# Spontaneous symmetry breaking as non-commuting limits

## 1. Model and conventions

A lattice gas occupies a periodic box of side $L$ in $d$ dimensions, with $d\ge2$. The cell volume and the lattice spacing are set to 1, so the volume equals the number of sites, $V=N=L^d$. Site $i$ has occupation $n_i\in\{0,1\}$ and $z$ nearest neighbours. Neighbouring particles attract with energy $-\varepsilon$, $\varepsilon>0$, and the box exchanges particles with a reservoir at chemical potential $\mu$. Write $\beta=1/kT$.

Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each site belongs to $z$ bonds, so $\sum_{\langle ij\rangle}(s_i+s_j)=z\sum_i s_i$, and

$$
-\varepsilon\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i
=-\frac{\varepsilon}{4}\sum_{\langle ij\rangle}s_is_j-hM-N\left(\frac{z\varepsilon}{8}+\frac{\mu}{2}\right),
$$

$$
M=\sum_i s_i,\qquad h=\frac{\mu-\mu_0}{2},\qquad \mu_0=-\frac{z\varepsilon}{2}. \tag{1}
$$

At $\mu=\mu_0$ the field $h$ vanishes, and exchanging particles and holes, $s_i\to-s_i$, leaves the energy unchanged. The order parameter is $m=\langle M\rangle/N$, and the mean density per site is $\rho=(1+m)/2$.

The constant in the energy does not affect averages. Dropping it gives $Z_N(h)=\sum_{\{s\}}e^{-\beta E_0+\beta hM}$, where $E_0$ is the pair energy. Hence

$$
m=\frac{1}{\beta N}\frac{\partial\ln Z_N}{\partial h},\qquad
\chi_N=\frac{\partial m}{\partial h}=\frac{\beta}{N}\left(\langle M^2\rangle-\langle M\rangle^2\right). \tag{2}
$$

**Finite box.** $Z_N$ is a finite sum of positive exponentials, so $\ln Z_N$ is analytic at every real $h$. Reversal of all spins makes it even in $h$. Therefore $m=0$ at $h=0$ for every finite $N$. A nonzero order parameter at zero field requires a limit.

## 2. Premises below $T_c$

**P1. Two phases.** For small $|h|$ the partition function is the sum of a liquid part and a vapour part,

$$
Z_N=Z_++Z_-,\qquad Z_\pm=e^{\beta N g(\pm h)}, \tag{3}
$$

with $g$ independent of $N$, twice continuously differentiable near 0, and $g'(0)=m_0>0$. The arguments $\pm h$ express the reversal symmetry. Averages in the box are mixtures of the averages in the two phases, with weights $p_\pm=Z_\pm/Z_N$. States with interfaces are left out of the statics; section 5 gives their weight.

**P2. Clustering.** Each pure phase is translation invariant. At $h=0$ its connected correlation $C(r)=\langle s_0s_r\rangle_\pm-m_0^2$ tends to zero at large $r$ and has a finite sum over $r$.

**P3. Interfaces.** At $h=0$ a flat interface normal to a lattice axis costs free energy $\sigma>0$ per unit area. The cheapest path from one phase to the other passes through a slab bounded by such interfaces, and the slab is its highest barrier.

## 3. The order parameter and its two limits

Split $g$ into even and odd parts, $g=g_e+g_o$. Then

$$
Z_N=2e^{\beta Ng_e(h)}\cosh[\beta Ng_o(h)],
$$

and (2) gives

$$
m_N(h)=g_e'(h)+g_o'(h)\tanh[\beta Ng_o(h)]. \tag{4}
$$

Since $g_e$ is even, $g_e'(0)=0$. Since $g_o$ is odd, $g_o(0)=0$ and $g_o'(0)=m_0$.

**Field first.** At fixed $N$, let $h\to0$. The first term of (4) vanishes, and so does the hyperbolic tangent:

$$
\lim_{N\to\infty}\lim_{h\to0}m_N(h)=0. \tag{5}
$$

**Volume first.** Fix a small $h>0$. Because $g_o(0)=0$ and $g_o'(0)>0$, $g_o(h)$ is positive. As $N\to\infty$ the hyperbolic tangent tends to 1, and $m_N\to g_e'(h)+g_o'(h)=g'(h)$. Letting $h\to0^+$ afterwards gives $m_0$. For $h<0$ the hyperbolic tangent tends to $-1$. Then $m_N\to g_e'(h)-g_o'(h)=-g'(-h)$, which tends to $-m_0$. Together,

$$
\lim_{h\to0^\pm}\lim_{N\to\infty}m_N(h)=\pm m_0. \tag{6}
$$

Equations (5) and (6) differ: the limits do not commute. The sign of the vanishing field selects the phase.

**Joint limit.** Let the field shrink with the volume as $h=x\,kT/(m_0N)$ at fixed $x$. Differentiability at 0 gives $g_o(h)=m_0h+o(h)$, so $\beta Ng_o(h)\to x$. Also $g_e'(h)\to0$ and $g_o'(h)\to m_0$. Thus

$$
m\to m_0\tanh x,\qquad x=\frac{m_0hV}{kT}. \tag{7}
$$

This function joins the two orders of limits: $x\to0$ gives (5), and $x\to\pm\infty$ gives (6). By (3) the free energy $-kT\ln Z_-$ of the vapour exceeds that of the liquid, $-kT\ln Z_+$, by $2Ng_o(h)$, which is $2m_0hV$ to leading order in $h$. Thus $2x$ is the limit of this free-energy difference divided by $kT$.

**Susceptibility.** Differentiate (4) at $h=0$ and put $\chi_0=g_e''(0)$. The term with $g_o''$ is multiplied by $\tanh 0=0$, so

$$
\chi_N(0)=\chi_0+\frac{m_0^2V}{kT}. \tag{8}
$$

The second term grows with the volume, whereas $\chi_0$ does not. Hence $\chi_N(0)/V\to m_0^2/kT$.

To see that this is a maximum, keep $g$ to second order, $g(h)=g(0)+m_0h+\chi_0h^2/2$. Then

$$
\chi_N(h)=\chi_0+\frac{m_0^2V}{kT}\,\mathrm{sech}^2\frac{m_0hV}{kT},
$$

which is largest at $h=0$. The peak has height proportional to $V$ and width proportional to $1/V$. The area under its second term is $\int m_0\,\mathrm{sech}^2x\,dx=m_0-(-m_0)$ for every $V$, which is the jump of $m$ between the phases.

## 4. Correlations in the symmetric state

At $h=0$ the two weights are equal, $p_+=p_-=1/2$. The average of a single spin is $(m_0-m_0)/2=0$. The pair average is

$$
\langle s_0s_r\rangle
=\frac12\left[m_0^2+C(r)\right]+\frac12\left[(-m_0)^2+C(r)\right]
=m_0^2+C(r). \tag{9}
$$

Take $V\to\infty$ first, so that $r$ can grow without bound, and then $r\to\infty$. By P2,

$$
\langle s_0s_r\rangle-\langle s_0\rangle\langle s_r\rangle\to m_0^2. \tag{10}
$$

The symmetric state does not cluster: a spin found up at one place makes a distant spin more likely to be up, because both report which phase fills the box. In either pure phase the subtraction is $m_0^2$, and the connected correlation tends to zero.

For the lattice gas $s_i-\langle s_i\rangle=2(n_i-\langle n_i\rangle)$. The density correlation therefore tends to

$$
\langle n_0n_r\rangle-\langle n_0\rangle\langle n_r\rangle\to\frac{m_0^2}{4}
=\left(\frac{\rho_l-\rho_v}{2}\right)^2,\qquad \rho_{l,v}=\frac{1\pm m_0}{2}. \tag{11}
$$

**Agreement with the susceptibility.** At $h=0$, translation invariance turns (2) into $\chi_N=\beta\sum_r\langle s_0s_r\rangle$. Inserting (9) gives

$$
\chi_N(0)=\beta Nm_0^2+\beta\sum_rC(r).
$$

This is (8) with $\chi_0=\beta\sum_rC(r)$. The divergence of the susceptibility and the constant tail of the correlation are the same fact.

## 5. Reversal time

**Weight of the slab.** At $h=0$ both phases contribute the same factor $e^{\beta g(0)}$ per site, so a mixed configuration has no bulk cost. Along a periodic axis the phase must change an even number of times. A slab thus has two interfaces, each of area $L^{d-1}$. Relative to one pure phase its weight is

$$
b=A_Le^{-2\beta\sigma L^{d-1}}. \tag{12}
$$

The factor $A_L$ collects the slab's positions, widths and orientations. It is assumed subexponential: $\ln A_L/L^{d-1}\to0$. Hence $b\to0$ as $L\to\infty$.

**Kinetics.** Describe the box at $h=0$ by three states: liquid ($+$), slab ($s$) and vapour ($-$). Assume Markov dynamics with detailed balance. Let a slab turn into either pure phase at rate $w$, where $\ln w/L^{d-1}\to0$ with $w$ in fixed units. Detailed balance sets the rate from a pure phase to the slab equal to $wb$. Hence

$$
\dot p_+=-wb\,p_++w\,p_s,\qquad
\dot p_-=-wb\,p_-+w\,p_s. \tag{13}
$$

Subtracting removes $p_s$:

$$
\frac{d}{dt}(p_+-p_-)=-wb\,(p_+-p_-).
$$

By symmetry the slab state has mean order parameter zero, so $m=m_0(p_+-p_-)$. A box prepared as liquid obeys

$$
m(t)=m_0e^{-t/\tau},\qquad
\tau=\frac{1}{wb}=\tau_0\,e^{2\sigma L^{d-1}/kT},\qquad \tau_0=\frac{1}{wA_L}. \tag{14}
$$

Here the reversal time means the relaxation time $\tau$ of the order parameter. Since $\tau_0$ is subexponential,

$$
\lim_{L\to\infty}\frac{kT\ln(\tau/t_1)}{L^{d-1}}=2\sigma \tag{15}
$$

for any fixed unit of time $t_1$. The factor of two comes from the periodic boundaries.

**A second pair of limits.** At zero field, (14) gives

$$
\lim_{L\to\infty}\lim_{t\to\infty}m(t)=0,\qquad
\lim_{t\to\infty}\lim_{L\to\infty}m(t)=m_0. \tag{16}
$$

With time first, the box visits both phases equally. With volume first, it stays in the phase in which it was prepared.

## 6. Illustration: an adsorbed layer in a periodic box

Consider a model layer of molecules adsorbed from a process gas on a square array of sites, so $d=2$ and $z=4$. The gas is the reservoir, and $\rho$ is the coverage. The temperature is 300 K. The attraction is assumed to be $\varepsilon=$ 60 meV, and the prefactor $\tau_0$ is assumed to be 1 ns for all sizes.

With $K=\varepsilon/(4kT)$, Onsager's interfacial tension along a lattice axis and the Onsager–Yang order parameter for the square lattice are

$$
\frac{\sigma}{kT}=\frac{\varepsilon}{2kT}+\ln\tanh K,\qquad
m_0=\left[1-\sinh^{-4}\frac{\varepsilon}{2kT}\right]^{1/8},\qquad K>\tfrac12\ln(1+\sqrt2). \tag{17}
$$

Here $K=$ 0.580, which satisfies the condition. It follows that $m_0=$ 0.967 and $\sigma/kT=$ 0.512 per lattice spacing. The coexisting coverages are $\rho_l=$ 0.984 and $\rho_v=$ 0.0163. By (11) the density correlation of the symmetric state tends to 0.234.

Now raise the chemical potential above coexistence by $\mu-\mu_0=$ 0.02 meV, so that $h$ is half of this by (1). The table uses the scaling form (7), $\rho=(1+m_0\tanh x)/2$, without the term $\chi_0h$. The last column is $\tau$ from (14) at exact coexistence, $h=0$.

| $L$ | $x=m_0hL^2/kT$ | $\rho$ | $\tau$ (s) |
|---|---|---|---|
| 16 | 0.0958 | 0.546 | 0.0130 |
| 32 | 0.383 | 0.677 | 1.70 × 10⁵ |
| 64 | 1.53 | 0.941 | 2.88 × 10¹⁹ |
| 128 | 6.13 | 0.984 | 8.29 × 10⁴⁷ |

At this one fixed offset the coverage moves from near one half in the smallest box to the liquid value in the largest. Setting the offset to zero first would give one half in every row.

Compared with the gradual rise for $L=$ 16, the coverage for $L=$ 128 is almost a step from $\rho_v$ to $\rho_l$. The figure plots the scaling form for the four boxes of the table against the offset $\mu-\mu_0$, at 300 K and $\varepsilon=$ 60 meV. All four curves pass through one half at zero offset, while at the table's offset of 0.02 meV, marked by the vertical line, they are well separated except for the two largest boxes, which both lie near the liquid value.

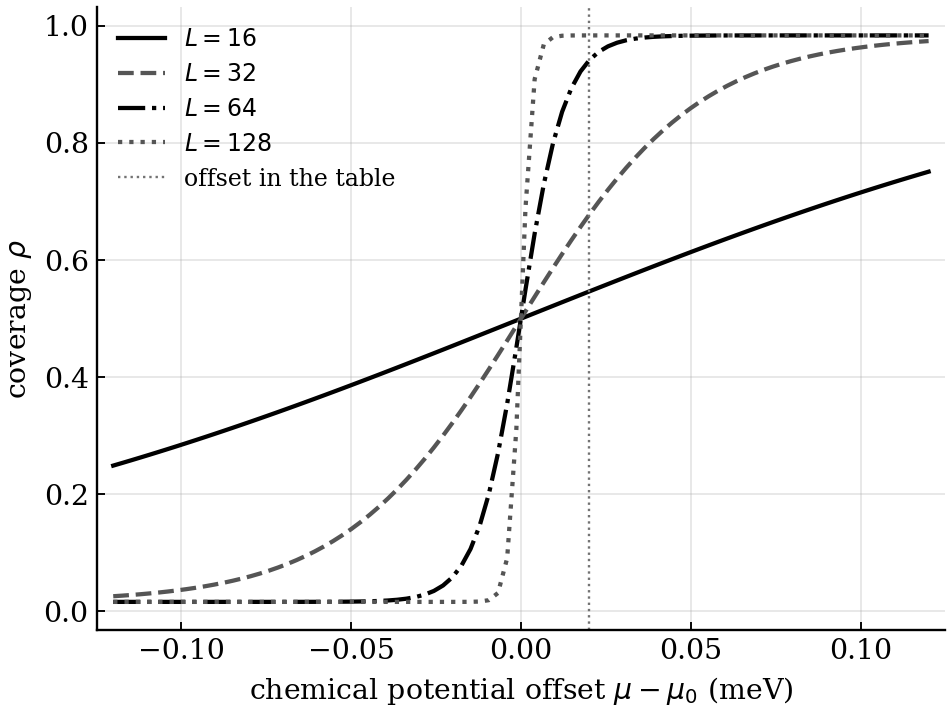

The slope of the coverage follows from $\rho=(1+m)/2$ and $h=(\mu-\mu_0)/2$, which give $\partial\rho/\partial\mu=\chi/4$. For $L=$ 32 the two-phase term contributes $m_0^2L^2/(4kT)=$ 9.27 per meV at coexistence.

Time sets a second size. Solving $\tau=t$ in (14) for an observation time $t=$ 3600 s gives

$$
L_t=\frac{kT}{2\sigma}\ln\frac{t}{\tau_0},
$$

which is 28.2 lattice spacings. At coexistence, boxes smaller than $L_t$ have $\tau<t$, and boxes larger than $L_t$ have $\tau>t$. In this model the box with $L=$ 32 belongs to the second group: prepared as liquid, its mean order parameter after time $t$ is still 0.979 of $m_0$.